# Array shape for minimum read delay: a four-cell model

A NOR array of $M$ cells has $N$ columns and $M/N$ rows. Its read delay is a word-line delay plus a bit-line delay. Four cells are enough to show the optimum shape exactly, here for a high-temperature read in which the cell current is halved and all other parameters are held fixed.

## Delay of each line

**Word line.** Each cell adds a resistance $r_w$, with a capacitance $c_w$ to ground at its midpoint. An ideal driver steps the near end from 0 to $V$. The charging current of capacitor $k$ flows through $k-\tfrac12$ cell resistances, all on the path to the last capacitor, so

$$V-v_N=\sum_{k=1}^{N}\left(k-\tfrac12\right)r_wc_w\frac{dv_k}{dt}.$$

Define the delay as the Elmore delay, $t_w=\int_0^\infty(1-v_N/V)\,dt$. Each $v_k$ rises from 0 to $V$, hence

$$t_w=r_wc_w\sum_{k=1}^{N}\left(k-\tfrac12\right)=\frac{r_wc_wN^2}{2}.$$

**Bit line.** Each cell adds a capacitance $c_b$, and the line has no resistance. The selected cell draws a constant current $I$, starting at $t_w$, until the voltage has dropped by $\Delta V$. This takes $t_b=c_b\,\Delta V\,M/(IN)$.

## General optimum

With $\tau=r_wc_w$, define $n$ by

$$n^3=\frac{M c_b\,\Delta V}{I\,r_wc_w}.$$

The total delay is then $T(N)=\tau N^2/2+\tau n^3/N$, and

$$T(N)-\frac32\tau n^2=\frac{\tau\,(N-n)^2(N+2n)}{2N}\ \ge 0 .$$

For real $N>0$, equality holds only at $N=n$. The minimum is therefore $\tfrac32 r_wc_wn^2$, and there the bit line takes twice as long as the word line.

## Four cells, solved

Take $M=4$ and these assumed parameters: $r_w=$ 500 Ω, $c_w=$ 1 fF, $c_b=$ 0.2 fF, $\Delta V=$ 0.1 V and a reference cell current of 40 µA. The hot current is 20 µA, and $\tau=$ 0.500 ps.

For two columns the word line can be solved in full. The gaps $u_k=1-v_k/V$ obey

$$\tau\dot u_1=-3u_1+u_2,\qquad \tau\dot u_2=u_1-u_2,$$

with $u_1(0)=u_2(0)=1$. The far-end gap is

$$u_2=\frac{1+\sqrt2}{2}e^{-(2-\sqrt2)t/\tau}+\frac{1-\sqrt2}{2}e^{-(2+\sqrt2)t/\tau}.$$

Its time integral is $2\tau$, which equals $\tau N^2/2$ at $N=2$.

The full rectangular shapes give, at the hot current:

| Columns $N$ | Rows | $t_w$ (ps) | $t_b$ (ps) | $T$ (ps) |
|---|---|---|---|---|
| 1 | 4 | 0.250 | 4 | 4.25 |
| 2 | 2 | 1 | 2 | 3 |
| 4 | 1 | 4 | 1 | 5 |

The general formula gives $n=$ 2 and a minimum of 3 ps. The 2 × 2 array meets both exactly.

## What halving the current does

Since $n^3\propto 1/I$, halving $I$ multiplies the optimum column count by $2^{1/3}$ and the minimum delay by $2^{2/3}$, if $N$ may vary continuously.

At the reference current, $n=$ 1.59 and the continuous minimum is 1.89 ps. No rectangle of four cells has that $n$; the best one is again 2 × 2, with 2 ps. In this model the hot read thus keeps the best shape but raises its delay by a factor of 1.50, because $t_b$ doubles while $t_w$ stays fixed.

The plot below shows the total delay $T(N)$ at the hot current of 20 µA and the reference current of 40 µA, with $M=4$, $\tau=$ 0.500 ps, $c_b=$ 0.2 fF and $\Delta V=$ 0.1 V held fixed; the points mark the full rectangles. The hot curve has its minimum exactly at the 2 × 2 array, while the minimum of the reference curve lies between one and two columns. At both currents the lowest point is the one at $N=2$.

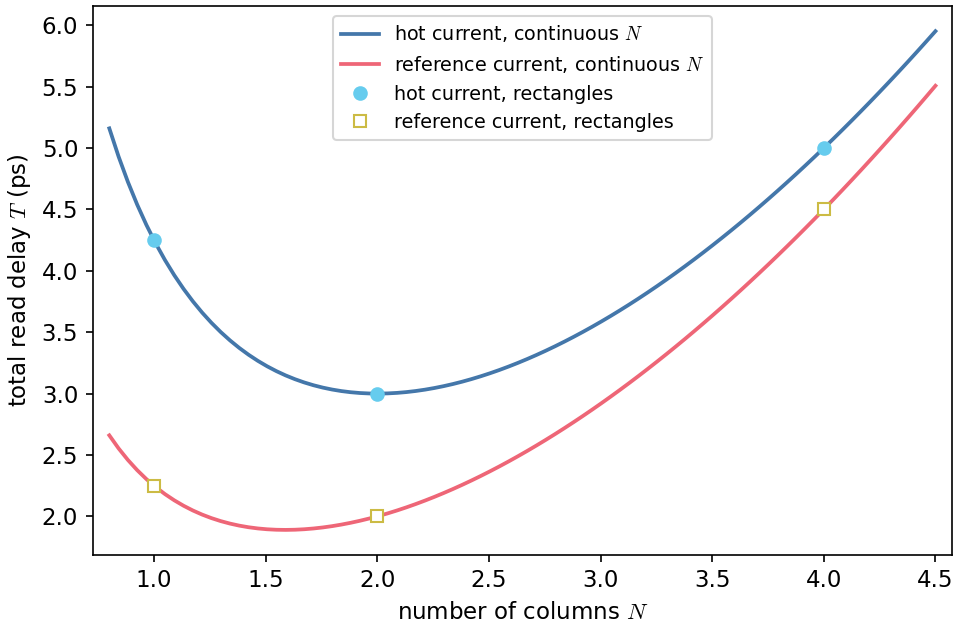

